# Flipping ratio and its linear sensitivity to magnetisation

A magnetised crystal scatters neutrons through its nuclei and through its magnetisation. With a polarised beam the two amplitudes interfere, and reversing the beam polarisation reverses the sign of the interference. The ratio of the two Bragg intensities, the flipping ratio $R$, therefore contains a term linear in the magnetisation. The derivation below goes from the interaction potentials to $R$, then to its slope, its inversion and its counting error.

## 1. Premises and conventions

1. Scattering is elastic and kinematic: the first Born approximation holds, and extinction and absorption are left out.
2. The magnetisation density is periodic and collinear, $\mathbf m(\mathbf r)=m_z(\mathbf r)\,\hat{\mathbf z}$. The applied field is uniform and points along $+\hat{\mathbf z}$.
3. The scattering vector is $\mathbf K=\mathbf k_i-\mathbf k_f\neq 0$, a reciprocal-lattice vector. It makes the angle $\alpha$ with $\hat{\mathbf z}$, and $s=\sin\alpha$ with $0<s\le 1$.
4. The structure has an inversion centre at the origin and real nuclear scattering lengths, so the structure factors $F_N$ and $F_M$ are real. Also $F_N\neq0$.
5. Nuclear spins are unpolarised. Background, including incoherent scattering, has been subtracted.
6. The detector accepts both final spin states.
7. The beam polarisation at the sample lies along $\hat{\mathbf z}$. It is $P_i=\langle\sigma_z\rangle$, positive when the neutron *spin* points along $+\hat{\mathbf z}$.
8. With the flipper off, $P_i=P$; with it on, $P_i=-eP$. Here $0<P\le1$ and $0<e\le1$. If the flipper reverses a fraction $w$ of the spins, then $-eP=P(1-2w)$, so $e=2w-1$.

A scattering length is positive for a repulsive potential. For a potential $V(\mathbf r)$ of one unit cell, the Born structure factor is

$$F=\frac{m_n}{2\pi\hbar^2}\int_{\rm cell}V(\mathbf r)\,\exp(i\mathbf K\cdot\mathbf r)\,d^3r ,$$

where $m_n$ is the neutron mass. The nuclear part of this integral is $F_N$, the sum of the scattering lengths with their phases and thermal factors.

## 2. The magnetic amplitude

The neutron moment is opposite to its spin: $\boldsymbol\mu_n=-g_n\mu_N\boldsymbol\sigma$, with $g_n=$ 1.913 and $\mu_N$ the nuclear magneton. Its potential energy in the field of the crystal is

$$V_M=-\boldsymbol\mu_n\cdot\mathbf B=g_n\mu_N\,\boldsymbol\sigma\cdot\mathbf B .$$

We need the Fourier component of $\mathbf B$ at $\mathbf K$. Define

$$M(\mathbf K)=\int_{\rm cell}m_z(\mathbf r)\exp(i\mathbf K\cdot\mathbf r)\,d^3r ,$$

which has the unit of a magnetic moment. Let $\mathbf m$ represent all periodic magnetic sources. Then $\nabla\times\mathbf H=0$ for the periodic part, so $\mathbf H(\mathbf K)=h\hat{\mathbf K}$. The condition $\nabla\cdot\mathbf B=0$ with $\mathbf B=\mu_0(\mathbf H+\mathbf m)$ gives

$$h+M(\mathbf K)\,\hat{\mathbf K}\cdot\hat{\mathbf z}=0 .$$

Hence

$$\mathbf B(\mathbf K)=\mu_0M(\mathbf K)\,\mathbf q,\qquad \mathbf q=\hat{\mathbf z}-\hat{\mathbf K}(\hat{\mathbf K}\cdot\hat{\mathbf z}).$$

The uniform applied field has no component at $\mathbf K\neq0$. Inserting $V_M$ into the Born formula gives the magnetic amplitude $F_M\,\boldsymbol\sigma\cdot\mathbf q$ with

$$F_M=p_0\frac{M(\mathbf K)}{\mu_B},\qquad p_0=\frac{m_n g_n\mu_N\mu_0\mu_B}{2\pi\hbar^2}.$$

To rewrite $p_0$, insert $\mu_N=q_e\hbar/2m_p$, $\mu_B=q_e\hbar/2m_e$ and $\mu_0=1/(\varepsilon_0c^2)$:

$$p_0=\frac{g_n}{2}\,\frac{m_n}{m_p}\,r_e,\qquad r_e=\frac{q_e^2}{4\pi\varepsilon_0m_ec^2}.$$

The value is $p_0=$ 2.70 fm per Bohr magneton.

## 3. The geometry of the interaction

Put $\hat{\mathbf K}$ in the $xz$ plane, $\hat{\mathbf K}=(\sin\alpha,0,\cos\alpha)$. Then

$$\mathbf q=(-\sin\alpha\cos\alpha,\;0,\;\sin^2\alpha),$$

and two different quantities follow:

$$q_z=s^2,\qquad |\mathbf q|^2=s^2\cos^2\alpha+s^4=s^2 .$$

The first controls the interference with the nuclear amplitude, the second the purely magnetic intensity. Both equal $s^2$.

With $\gamma=F_M/F_N$, the full amplitude is a matrix in spin space:

$$A=F_N\left(1+\gamma\,\boldsymbol\sigma\cdot\mathbf q\right).$$

Its diagonal elements are $F_N(1\pm\gamma s^2)$, and its off-diagonal elements are $-F_N\gamma s\cos\alpha$. Thus the spin-flip intensity is $F_N^2\gamma^2s^2\cos^2\alpha$. It vanishes when $\mathbf K$ is perpendicular to the magnetisation.

## 4. Intensity for a partly polarised beam

The incident spin state is described by the density matrix

$$\rho=\tfrac12(1+P_i\sigma_z).$$

Summing over final spins gives the intensity $I=\mathrm{Tr}(\rho A^\dagger A)$, up to a factor common to both flipper settings. Because $\gamma$ and $\mathbf q$ are real, $A^\dagger=A$. The Pauli matrices obey $(\boldsymbol\sigma\cdot\mathbf q)^2=|\mathbf q|^2$, so

$$A^2=F_N^2\left(1+2\gamma\,\boldsymbol\sigma\cdot\mathbf q+\gamma^2s^2\right).$$

The traces needed are $\mathrm{Tr}\,\rho=1$, $\mathrm{Tr}(\rho\sigma_z)=P_i$ and $\mathrm{Tr}(\rho\sigma_x)=0$. They give

$$I(P_i)=F_N^2\left(1+2P_i\gamma s^2+\gamma^2s^2\right).$$

For an unpolarised beam, $P_i=0$, the magnetisation enters as $\gamma^2$. That intensity has zero slope at $\gamma=0$ and does not reveal the sign of $\gamma$. The polarised beam supplies the linear term.

## 5. The flipping ratio

Insert $P_i=P$ for the flipper off and $P_i=-eP$ for the flipper on. The factor $F_N^2$ cancels:

$$\boxed{R=\frac{I(P)}{I(-eP)}=\frac{1+2P\gamma s^2+\gamma^2s^2}{1-2Pe\gamma s^2+\gamma^2s^2}}$$

Call the denominator $D$. Completing the square gives

$$D=s^2(\gamma-Pe)^2+1-P^2e^2s^2 .$$

Both parts are non-negative. $D$ vanishes when $P=e=s=1$ and $\gamma=1$, and is positive in all other cases allowed by the premises.

Subtracting $D$ from the numerator puts the result in a form suited to small signals:

$$R-1=\frac{2P(1+e)s^2\,\gamma}{D}.$$

This is an identity. Since $D=1-2Pe s^2\gamma+\gamma^2s^2$, we have $1/D=1+2Pe s^2\gamma+O(\gamma^2)$, and so

$$R=1+2P(1+e)s^2\gamma+4P^2e(1+e)s^4\gamma^2+O(\gamma^3).$$

For $P=e=1$ the linear part is

$$R\simeq1+4\gamma s^2 .$$

## 6. Sensitivity to magnetisation

Set $u=1+s^2\gamma^2$, with derivative $u'=2s^2\gamma$. The numerator is $u+2Ps^2\gamma$ and the denominator is $u-2Pes^2\gamma$. In the quotient rule the terms $uu'$ and $4P^2es^4\gamma$ cancel, leaving

$$\frac{dR}{d\gamma}=\frac{2P(1+e)s^2\,(u-\gamma u')}{D^2}
=\frac{2P(1+e)s^2\,(1-s^2\gamma^2)}{D^2}.$$

At $\gamma=0$ the slope is $2P(1+e)s^2$. Because $\gamma=p_0M/(\mu_BF_N)$, the sensitivity to the Fourier component of the magnetisation is

$$\boxed{\left.\frac{dR}{dM}\right|_{M=0}=\frac{2P(1+e)s^2\,p_0}{\mu_B F_N}}$$

The sign of $R-1$ gives the sign of $M/F_N$. For small $\gamma$, treating an imperfect instrument as if $P=e=1$ multiplies the deduced magnetisation by $P(1+e)/2$.

## 7. Turning a measured ratio into a magnetisation

Multiplying the boxed ratio by $D$ and collecting powers of $\gamma$ gives

$$s^2(R-1)\gamma^2-2Ps^2(1+eR)\gamma+(R-1)=0 .$$

For $R\neq1$ the product of the two roots is $1/s^2$. They have the same sign, so one of them satisfies $|\gamma|\le1/s$. That root is

$$\gamma=\frac{R-1}{Ps^2(1+eR)+s\sqrt{P^2s^2(1+eR)^2-(R-1)^2}} .$$

This form also gives $\gamma=0$ at $R=1$. The ratio alone does not tell $\gamma$ from $1/(s^2\gamma)$; a premise that $|\gamma|<1/s$ selects the root shown.

## 8. The strongest contrast and the perfect polariser

Where $D>0$ for all $\gamma$, the derivative is positive for $|\gamma|<1/s$ and negative for $|\gamma|>1/s$. Since $R\to1$ at both ends, $\gamma=1/s$ gives the maximum and $\gamma=-1/s$ the minimum:

$$R_{\max}=\frac{1+Ps}{1-Pes},\qquad R_{\min}=\frac{1-Ps}{1+Pes}.$$

Now take $s=1$. The amplitude becomes $A=F_N(1+\gamma\sigma_z)$, and no spin-flip term remains. At $\gamma=1$ the spin-up amplitude is $2F_N$ and the spin-down amplitude is zero. At $\gamma=-1$ the roles are exchanged. An unpolarised incident beam therefore leaves the reflection in one spin state: the crystal is a perfect polariser within the premises. For $P=e=1$ the same case reads

$$R=\left(\frac{1+\gamma}{1-\gamma}\right)^2,$$

which diverges as $\gamma\to1$ and is zero at $\gamma=-1$.

## 9. Counting error

Let $n_+$ and $n_-$ be the counts with the flipper off and on, taken for equal incident flux and time, with $R=n_+/n_-$. For independent Poisson counts, with the subtracted background contributing no error, linear error propagation gives

$$\sigma_R^2=R^2\left(\frac1{n_+}+\frac1{n_-}\right)=\frac{R(1+R)}{n_-},$$

where the last step uses $n_+=Rn_-$. To determine $\gamma$ with relative standard error $r$, set $\sigma_R=r|\gamma|\,|dR/d\gamma|$. This gives

$$n_-=\frac{R(1+R)}{\left(r\gamma\,dR/d\gamma\right)^2}.$$

For small $\gamma$, $R\to1$ and the slope tends to a constant, so the required count grows as $1/\gamma^2$.

## 10. Numerical illustration: a high-angle reflection of Ni

The coefficients $M(\mathbf K)$ are the data of a spin-density map, because the Fourier series of the density is

$$m_z(\mathbf r)=\frac1{V_c}\sum_{\mathbf K}M(\mathbf K)\exp(-i\mathbf K\cdot\mathbf r),$$

with $V_c$ the cell volume. Face-centred cubic Ni has one atom per primitive cell. Let the magnetisation density move rigidly with its atom. Then $F_N=bT$ and $M=\mu fT$, where $b$ is the nuclear scattering length, $\mu$ the atomic moment, $f$ the magnetic form factor and $T$ the common thermal factor. The factor $T$ cancels:

$$\gamma=\frac{p_0}{b}\,\frac{\mu f}{\mu_B}.$$

The model takes the spin moment as the whole moment. Its inputs are:

| Quantity | Value | Origin |
|---|---:|---|
| Spin moment $\mu$ per atom | 0.57 $\mu_B$ | compiled value, Ekholm 2018 |
| Form factor $f$ at the reflection | 0.1 | assumed |
| Nuclear scattering length $b$ | 10 fm | assumed |
| Beam polarisation $P$ | 0.95 | given |
| Flipper efficiency $e$ | 0.98 | given |
| Angle $\alpha$ | 80° | given |

**Step 1: amplitude ratio.** The Fourier component, with the thermal factor removed, is $\mu f=$ 0.0570 $\mu_B$. It gives $\gamma=$ 0.0154, which lies on the branch $|\gamma|<1/s$.

**Step 2: flipping ratio.** With $s^2=$ 0.970, the boxed formula gives $R=$ 1.0577. The linear formula $1+2P(1+e)s^2\gamma$ gives 1.0561.

**Step 3: gain over an unpolarised beam.** The magnetic part of the unpolarised intensity, relative to the nuclear part, is $\gamma^2s^2=$ 2.30 × 10⁻⁴. The polarised signal $R-1=$ 0.0577 is larger by a factor of 251.

How do the flipping ratio and the unpolarised intensity respond to a small magnetisation? The plot shows $R$, its linear formula and the unpolarised intensity relative to its nuclear part, $I(0)/F_N^2$, against $\gamma$ for $P=$ 0.95, $e=$ 0.98 and $\alpha=$ 80°. The flipping ratio passes through 1 with a finite slope and rises above its linear formula on both sides, while the unpolarised curve is flat at $\gamma=0$ and the same for both signs of $\gamma$.

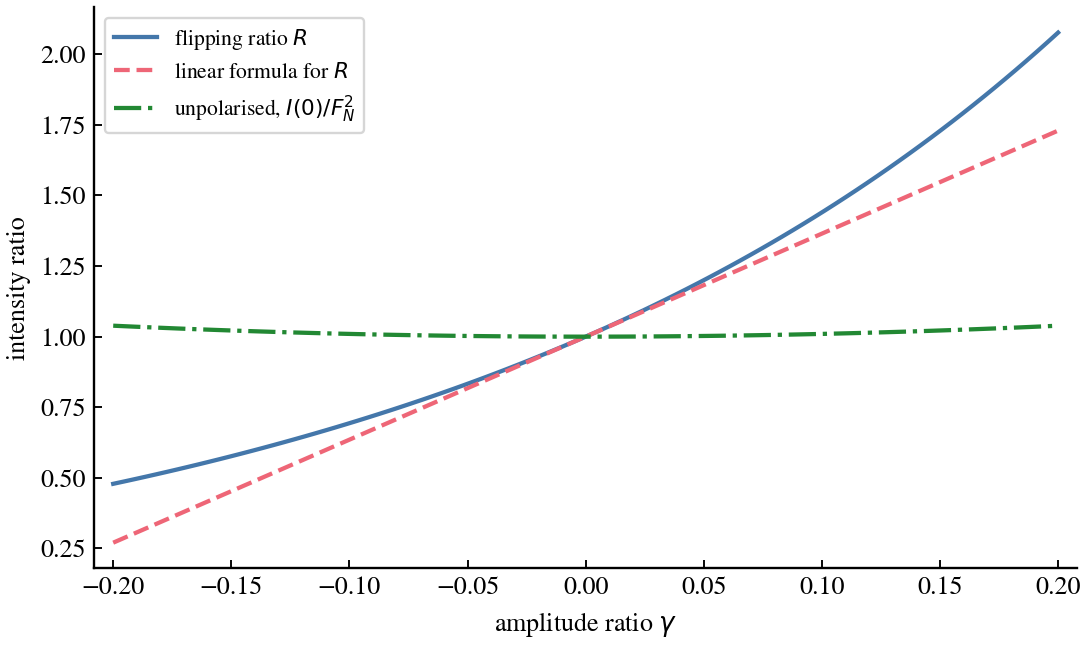

**Step 4: sensitivity.** At this reflection

$$\frac{dR}{d(\mu f/\mu_B)}=\frac{p_0}{b}\frac{dR}{d\gamma},$$

which equals 1.04. A change of $\mu f$ by one thousandth of a Bohr magneton therefore changes $R$ by 0.00104 to first order.

**Step 5: inversion.** Treat the calculated $R$ as a reading. The root of Section 7 returns $\mu f=$ 0.0570 $\mu_B$, the input value. The linear formula returns 0.0586 $\mu_B$, which is too large by 2.83 %. This excess equals $1/D-1$, as the identity for $R-1$ requires.

**Step 6: counts.** For a relative standard error of 1 % in $\mu f$, with $b$, $P$, $e$ and $\alpha$ taken as known, the flipper-on setting needs $n_-=$ 6.18 × 10⁶ counts. The flipper-off setting collects $R$ times as many in the same time.

For this model reflection, $R=$ 1.0577 corresponds to a magnetisation component of 0.0570 $\mu_B$ per atom. The values of $R$, slope and count belong to the model, since they rest on the assumed $f$ and $b$.